Appendix: Response of an asymmetric Ge 111 collimator

Question. A collimator with b = 0.2 sends a beam onto a SiGe film. How do the angular range and the width of that beam respond to four separate changes?

A. A larger miscut lowers b to 0.1.
B. The crystal is reversed, so that entrance and exit directions swap.
C. The incident divergence is cut to 50 µrad.
D. The polarisation turns from σ (field normal to the diffraction plane) to π (field in that plane).

Premises. The crystal is thick, flat and free of absorption, and reflects one wavelength in coplanar two-beam Bragg geometry. Terms of second order in the small wavevector shifts are dropped. The angles θi (incidence) and θe (exit) are measured from the surface, and b = sin θi / sin θe > 0. Angular ranges are full widths of total reflection; beam widths are taken across the beam, with one common footprint. Except in C, the incident divergence overfills the acceptance.

Result used. Let a be the deviation from the Bragg condition, corrected for refraction, and p the scaled wavevector shift in the crystal. The two-beam equation is

p (a − p/b) = C²χ²,

where χ is the magnitude of the Fourier component of the susceptibility for the reflection, and C = 1 for σ or |cos 2θB| for π. Its roots p are complex, and reflection is total, for |a| < 2Cχ/√b. Since |a| grows by 2 sin 2θB per radian of incidence angle, the crystal accepts

Δi = w/√b, with w = 2Cχ/sin 2θB.

Conservation of the wavevector along the surface gives sin θi δθi = sin θe δθe. Hence the emitted range is Δe = b Δi = w√b. The common footprint gives We = Wi/b, so Wi Δi = We Δe.

Prediction by reasoning

A. Acceptance rises, emitted range falls and the beam widens. Halving b changes both ranges by a factor √2 and the width by 2.
B. b becomes 1/b. The crystal now accepts the range it formerly emitted, emits the range it formerly accepted, and narrows the beam.
C. The incident range, centred in the acceptance, now sets the output: Δe = b Δi. The emitted range falls; the width stays.
D. w shrinks by |cos 2θB|. Both ranges fall by this factor; the width stays.

Calculation. The model has an assumed σ width w = 80 µrad, an assumed Bragg angle θB = 14° and an incident beam width of 0.2 mm. For miscut m, θi = θB − m and θe = θB + m, so tan m = tan θB (1 − b)/(1 + b). Change A therefore raises m from 9.44° to 11.5°.

Each line gives the incident range used, the emitted range and the emitted width:

Start: 179 µrad; 35.8 µrad; 1 mm
A: 253 µrad; 25.3 µrad; 2 mm
B: 35.8 µrad; 179 µrad; 0.0400 mm
C: 50 µrad; 10 µrad; 1 mm
D: 158 µrad; 31.6 µrad; 1 mm

The signs and factors agree with the predictions. A, C and D all send a narrower angular range to the film, but only A also accepts more of the source divergence. In every line, incident width times incident range equals emitted width times emitted range.

The accepted range falls and the emitted range rises as b grows, and the two cross at b = 1. Change A moves the crystal away from this crossing, so the two ranges spread further apart, while change B takes it to the mirror position, where they have swapped values. Both ranges are plotted against b for σ polarisation and an overfilled acceptance, with w fixed at 80 µrad.

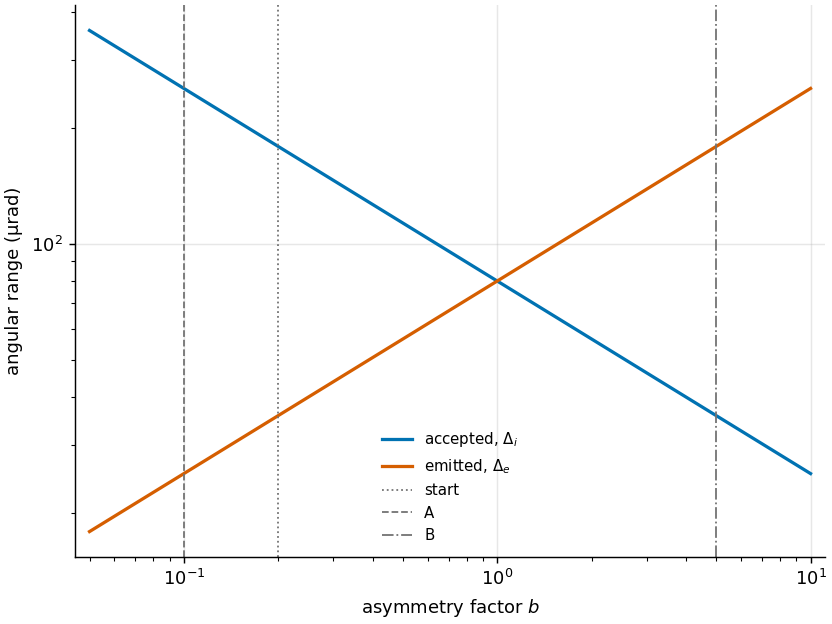

